# Van Vleck cancellation and the $B^4T$ law for Kramers doublets

Consider a dopant or defect with an odd number of electrons, whose ground doublet is split by a magnetic field $B$. The spin–lattice relaxation time $T_1$ is the time constant with which the two populations return to equilibrium at the lattice temperature $T$. To find it we need the matrix element through which strain connects the two levels, and the number of phonons that match their splitting.

## 1. Premises

1. **The centre.** Its electronic states form one multiplet of half-integer angular momentum $\mathbf J$, measured in units of $\hbar$. Time reversal $\Theta$ is antiunitary, $\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle$, and it obeys $\Theta^2=-1$ and $\Theta\mathbf J\Theta^{-1}=-\mathbf J$. An operator with $\Theta O\Theta^{-1}=\eta O$ is called time-even for $\eta=+1$ and time-odd for $\eta=-1$.
2. **The crystal field.** The zero-field Hamiltonian $H_0$ is time-even. Its lowest level is twofold and has energy zero. The other eigenstates $|r\rangle$ have energies $\Delta_r\ge\Delta>0$. We take $k_BT\ll\Delta$ and treat them as unoccupied.
3. **The magnetic field.** A field along the unit vector $\mathbf n$ adds the time-odd Zeeman term $H_Z=g_J\mu_BB\,J_n$. Here $g_J$ is the Landé factor, $\mu_B$ the Bohr magneton and $J_n=\mathbf n\cdot\mathbf J$. The elements of $H_Z$ are small compared with $\Delta$.
4. **The orbit–lattice coupling.** A lattice displacement $\mathbf u$ acts through $H'=V\varepsilon$, where $\varepsilon=\tfrac12(\partial_xu_y+\partial_yu_x)$ is one shear strain at the centre. The electronic operator $V$ describes a change of the crystal field. It is Hermitian, time-even and independent of $B$.
5. **The phonons.** The host is an unbounded isotropic elastic continuum with density $\rho$ and sound speeds $v_l$ (longitudinal) and $v_t$ (transverse). Its phonons stay in thermal equilibrium. We calculate the one-phonon, or direct, process by Fermi's golden rule, for rates small compared with the transition frequency.

## 2. Time reversal removes the matrix element

Take any normalised state $|a\rangle$ of the ground level and define its partner $|\bar a\rangle=\Theta|a\rangle$, so that $\Theta|\bar a\rangle=-|a\rangle$. For a linear operator $O$ write $\tilde O=\Theta O\Theta^{-1}$. Then

$$\langle\bar a|O|a\rangle=\langle\Theta Oa|\Theta\bar a\rangle=-\langle\tilde O\bar a|a\rangle=-\langle\bar a|\tilde O^\dagger|a\rangle. \tag{1}$$

The first step is antiunitarity, the second uses $\Theta^2=-1$, and the third is the definition of the adjoint.

Setting $O=1$ gives $\langle\bar a|a\rangle=0$. Since $\Theta$ commutes with $H_0$, these two orthogonal states have the same energy: they form a **Kramers doublet**.

Setting $O=V$, for which $\tilde V^\dagger=V$, makes the element equal to its own negative. Hence

$$\langle\bar a|V|a\rangle=0. \tag{2}$$

For the diagonal elements of a Hermitian operator of parity $\eta$, antiunitarity gives

$$\langle\bar a|O|\bar a\rangle=\eta\langle\Theta a|\Theta Oa\rangle=\eta\langle a|O|a\rangle. \tag{3}$$

By (2) and (3), $V$ acts within the doublet as a multiple of the identity. Strain shifts both states equally and does not connect them.

By (3), the time-odd $H_Z$ is traceless within the doublet. Its eigenvalues there are $\pm\hbar\omega/2$, with

$$\hbar\omega=g\mu_BB. \tag{4}$$

This defines the effective factor $g$ for the direction $\mathbf n$, which we take to be nonzero. From now on $|a\rangle$ is the upper eigenstate. Because $\Theta$ reverses $H_Z$, the lower one is $|\bar a\rangle$. Equation (2) still holds for this pair, so a transition needs an admixture of states from outside the doublet.

## 3. Admixture restores the element

Let $W$ be a weak static Hermitian perturbation of parity $\eta$, and define

$$G=\sum_r\frac{|r\rangle\langle r|}{\Delta_r}.$$

This operator is the inverse of $H_0$ on the excited states, so it is Hermitian and time-even. First-order perturbation theory gives

$$|a'\rangle=|a\rangle-GW|a\rangle,\qquad|\bar a'\rangle=|\bar a\rangle-GW|\bar a\rangle.$$

A further rotation within the doublet adds nothing to the off-diagonal element at this order, because $V$ is a multiple of the identity there. Using (2), the element $M=\langle\bar a'|V|a'\rangle$ is, to first order in $W$,

$$M=-\langle\bar a|VGW|a\rangle-\langle\bar a|WGV|a\rangle.$$

The two terms are two paths through the excited states, with $W$ and $V$ acting in opposite orders. Apply (1) to $O=WGV$, for which $\tilde O^\dagger=\eta\,VGW$. This gives $\langle\bar a|WGV|a\rangle=-\eta\langle\bar a|VGW|a\rangle$, and therefore

$$M=-(1-\eta)\,\langle\bar a|VGW|a\rangle. \tag{5}$$

For a time-even perturbation, such as a static stress, the two paths cancel. This vanishing, together with (2), is the **Van Vleck cancellation**. For a time-odd perturbation the two paths add. With $W=H_Z$,

$$M=g_J\mu_BB\,c_n,\qquad c_j=-2\langle\bar a|VGJ_j|a\rangle,\qquad c_n=\mathbf n\cdot\mathbf c, \tag{6}$$

where $j=x,y,z$. The vector $\mathbf c$ is dimensionless and independent of the field strength. Each contribution to $M$ is an element of $V$ multiplied by a numerical factor and by $\mu_BB/\Delta_r$.

## 4. The one-phonon rate

Quantise the lattice in a volume $\Omega$. A mode has wave vector $\mathbf q$, branch $s$, unit polarisation $\mathbf e$, frequency $\omega_q=v_sq$ and annihilation operator $b$. Its displacement amplitude is $\sqrt{\hbar/2\rho\Omega\omega_q}$. Differentiating the displacement at the centre, placed at the origin, gives

$$\varepsilon=\sum_{\mathbf q,s}i\,qf\sqrt{\frac{\hbar}{2\rho\Omega\omega_q}}\,(b-b^\dagger),\qquad f=\tfrac12(\hat q_xe_y+\hat q_ye_x),$$

with $\hat{\mathbf q}=\mathbf q/q$.

For the longitudinal branch $f=\hat q_x\hat q_y$, and the average of $f^2$ over directions is $1/15$. Summed over three orthogonal polarisations, $f^2$ equals $(\hat q_x^2+\hat q_y^2)/4$, whose average is $1/6$. The two transverse branches together therefore contribute $1/6-1/15=1/10$.

Emission of a phonon carries the factor $N+1$, where $N=1/(e^{\hbar\omega/k_BT}-1)$ is the Bose occupation. The golden rule gives the downward rate

$$w_\downarrow=\frac{2\pi}{\hbar^2}|M|^2(N+1)\sum_s\int_0^\infty\frac{\Omega q^2\,dq}{2\pi^2}\,\frac{\hbar q^2\langle f^2\rangle_s}{2\rho\Omega v_sq}\,\delta(v_sq-\omega).$$

The delta function sets $q=\omega/v_s$ and supplies a factor $1/v_s$, so

$$w_\downarrow=\frac{K|M|^2\omega^3}{2\pi\hbar\rho}(N+1),\qquad K=\frac1{15v_l^5}+\frac1{10v_t^5}.$$

The upward rate $w_\uparrow$ has $N$ in place of $N+1$. The upper population $p$ obeys $\dot p=-w_\downarrow p+w_\uparrow(1-p)$, so a deviation from equilibrium decays at the rate $w_\downarrow+w_\uparrow$. Since $2N+1=\coth(\hbar\omega/2k_BT)$,

$$\frac1{T_1}=\frac{K|M|^2\omega^3}{2\pi\hbar\rho}\coth\xi,\qquad\xi=\frac{g\mu_BB}{2k_BT}. \tag{7}$$

## 5. The field and temperature law

Inserting (4) and (6) into (7) gives the result, valid under premises 1 to 5:

$$\boxed{\frac1{T_1}=\frac{Kg_J^2g^3|c_n|^2}{2\pi\hbar^4\rho}\,(\mu_BB)^5\coth\frac{g\mu_BB}{2k_BT}} \tag{8}$$

When $g\mu_BB\ll2k_BT$, we have $\coth\xi\to1/\xi$, and (8) becomes

$$\frac1{T_1}=\frac{Kg_J^2g^2|c_n|^2}{\pi\hbar^4\rho}\,(\mu_BB)^4\,k_BT. \tag{9}$$

This is the **$B^4T$ law**. The squared matrix element contributes $B^2$, the density of phonon modes $B^2$, the squared strain per phonon $B$, and the thermal occupation $T/B$.

For $\xi\gg1$, $\coth\xi\to1$ and the rate goes as $B^5$, independent of temperature. Differentiating (8) gives the slope on a log–log plot, which runs from 4 to 5 between these limits:

$$\nu=\frac{d\ln(1/T_1)}{d\ln B}=5-\frac{2\xi}{\sinh2\xi}. \tag{10}$$

## 6. Hyperfine admixture

Now add a nuclear spin $\mathbf I$ through the term $A\,\mathbf I\cdot\mathbf J$, taken as its sole interaction. Let $\Theta$ act on the electrons alone. Each $J_j$ is time-odd, and each $I_j$ commutes with the electronic operators, so (5) applies term by term.

To isolate this channel, take a field direction for which $J_n$ commutes with $H_0$. The field then admixes no excited states, and $c_n=0$. Assume also that the hyperfine elements within the doublet are small compared with $\hbar\omega$ and $k_BT$, and that the nuclear sublevels $m$ are kept equally populated. To leading order every electron flip then has frequency $\omega$, and its element is

$$M_{m'm}=A\,\langle m'|\mathbf c\cdot\mathbf I|m\rangle.$$

Sum $|M_{m'm}|^2$ over $m'$ and average over $m$. The identity $\mathrm{Tr}(I_jI_k)=\tfrac13I(I+1)(2I+1)\delta_{jk}$ gives $\tfrac13A^2I(I+1)|\mathbf c|^2$, where $|\mathbf c|^2=\sum_j|c_j|^2$. Putting this in place of $|M|^2$ in (7),

$$\frac1{T_1}=\frac{KA^2I(I+1)|\mathbf c|^2}{6\pi\hbar^4\rho}\,(g\mu_BB)^3\coth\xi. \tag{11}$$

For $\xi\ll1$ this becomes

$$\frac1{T_1}=\frac{KA^2I(I+1)|\mathbf c|^2}{3\pi\hbar^4\rho}\,(g\mu_BB)^2\,k_BT.$$

The rate goes as $A^2B^2T$. It has two fewer powers of $B$ than (9), because the hyperfine admixture does not grow with the field.

## 7. Numerical illustration

Take a model of a Nd³⁺ dopant in a semiconductor crystal. Its parameters are assumed, so the results belong to the model. We assign it the Hund's-rule multiplet of a $4f^3$ shell, $L=6$, $S=3/2$, $J=9/2$, for which the Landé formula gives $g_J=8/11$. We assume

$$H_0=\frac\Delta2\left(J_z^2-\frac14\right),\qquad V=\Lambda\,(J_xJ_y+J_yJ_x),$$

with $\Delta$ = 10 meV and $\Lambda$ = 5 meV. For the host we assume $\rho$ = 5000 kg/m³, $v_l$ = 5000 m/s and $v_t$ = 3000 m/s. The temperature is 2 K.

Label the states by the eigenvalue $m_J$ of $J_z$, with real positive elements of $J_\pm=J_x\pm iJ_y$ and with $\Theta|m_J\rangle=(-1)^{J-m_J}|{-m_J}\rangle$. The ground doublet is $m_J=\pm1/2$. The one excited doublet that $\mathbf J$ connects to it is $m_J=\pm3/2$, at energy $\Delta$. Since $V=\Lambda(J_+^2-J_-^2)/2i$, the elements needed are

$$\langle\tfrac12|J_x|{-\tfrac12}\rangle=\tfrac52,\qquad\langle\pm\tfrac32|J_x|{\pm\tfrac12}\rangle=\sqrt6,\qquad\langle\tfrac32|J_y|\tfrac12\rangle=-i\sqrt6,$$

$$\langle-\tfrac12|V|\tfrac32\rangle=-\langle\tfrac12|V|{-\tfrac32}\rangle=5\sqrt6\,i\Lambda.$$

**Field along $x$, no nuclear spin.** The states are $|a\rangle=(|\tfrac12\rangle+|{-\tfrac12}\rangle)/\sqrt2$ and $|\bar a\rangle=(|{-\tfrac12}\rangle-|\tfrac12\rangle)/\sqrt2$. Equations (4) and (6) give $g=5g_J$ and $c_n=-60i\Lambda/\Delta$.

**Field along $z$, with nuclear spin.** Here $J_z$ commutes with $H_0$, so Section 6 applies, with $|a\rangle=|\tfrac12\rangle$, $|\bar a\rangle=|{-\tfrac12}\rangle$ and $g=g_J$. Equation (6) gives $\mathbf c=-(60\Lambda/\Delta)(i,1,0)$. We assume $I$ = 3.5 and $A/h$ = 10 MHz, where $h=2\pi\hbar$.

| $B$ (T) | $\xi$, along $x$ | Rate (8), along $x$ (s⁻¹) | Limit (9), along $x$ (s⁻¹) | Slope (10), along $x$ | Rate (11), along $z$ (s⁻¹) |
|---|---|---|---|---|---|
| 0.25 | 0.153 | 1.13 | 1.12 | 4.02 | 7.26 × 10⁻⁶ |
| 0.5 | 0.305 | 18.5 | 17.9 | 4.06 | 2.91 × 10⁻⁵ |
| 1 | 0.611 | 321 | 286 | 4.21 | 1.17 × 10⁻⁴ |
| 2 | 1.22 | 6660 | 4580 | 4.57 | 4.74 × 10⁻⁴ |

The small ratios required by the premises are $k_BT/\Delta$ = 0.017 and, at 2 T along $x$, $\hbar\omega/\Delta$ = 0.042 and $1/(\omega T_1)$ = 1.0 × 10⁻⁸. At that field, diagonalising the $10\times10$ matrix $H_0+H_Z$ gives an element $|M|$ that is 0.9999 times the first-order value (6). For the field along $z$, the largest hyperfine element within the doublet is $10A$, which is 0.039 of $\hbar\omega$ at 0.25 T.

Doubling the field from 0.25 to 0.5 T multiplies the Zeeman-induced rate by 16.4, close to the factor 16 of the $B^4T$ law. It multiplies the hyperfine-induced rate by 4.00, close to the factor 4 of the $B^2T$ law. Doubling from 1 to 2 T multiplies the Zeeman-induced rate by 20.7: here $\xi$ passes through 1, and the factor moves toward the value 32 of the $B^5$ limit.

The field $B$ runs from 0.1 to 10 T in the log–log plot of the two rates at $T$ = 2 K; at the upper end $\hbar\omega/\Delta$ along $x$ reaches 0.21, so the first-order result is only approximate there. The Zeeman-induced rate (8) follows the $B^4T$ law at low field and bends over to the $B^5$ limit, and the two limiting lines cross at $\xi=1$, where $B$ = 1.64 T. The hyperfine-induced rate (11), for the field along $z$, lies several orders of magnitude lower and starts with slope 2 instead of 4.

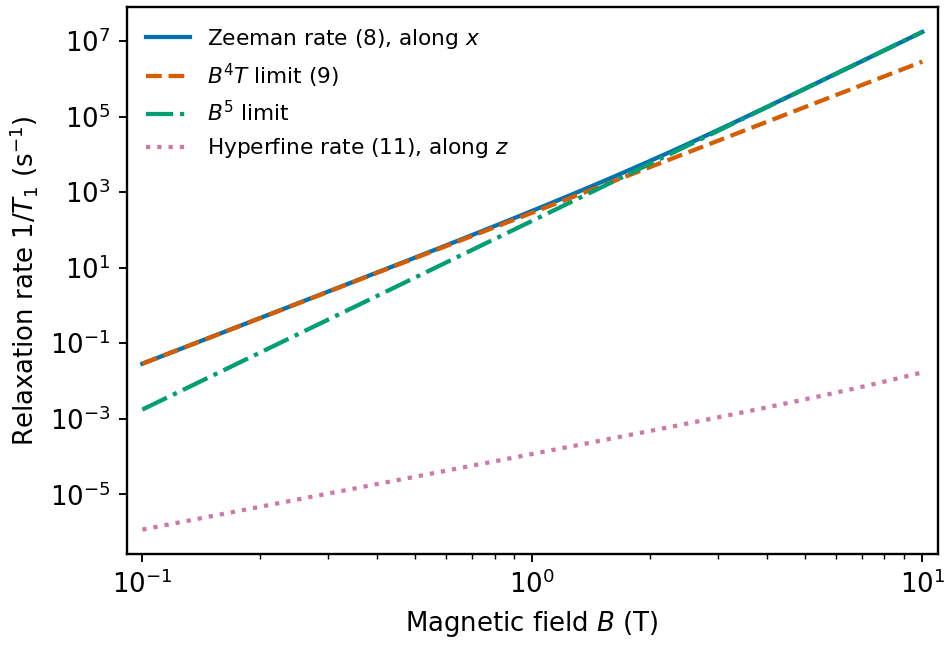

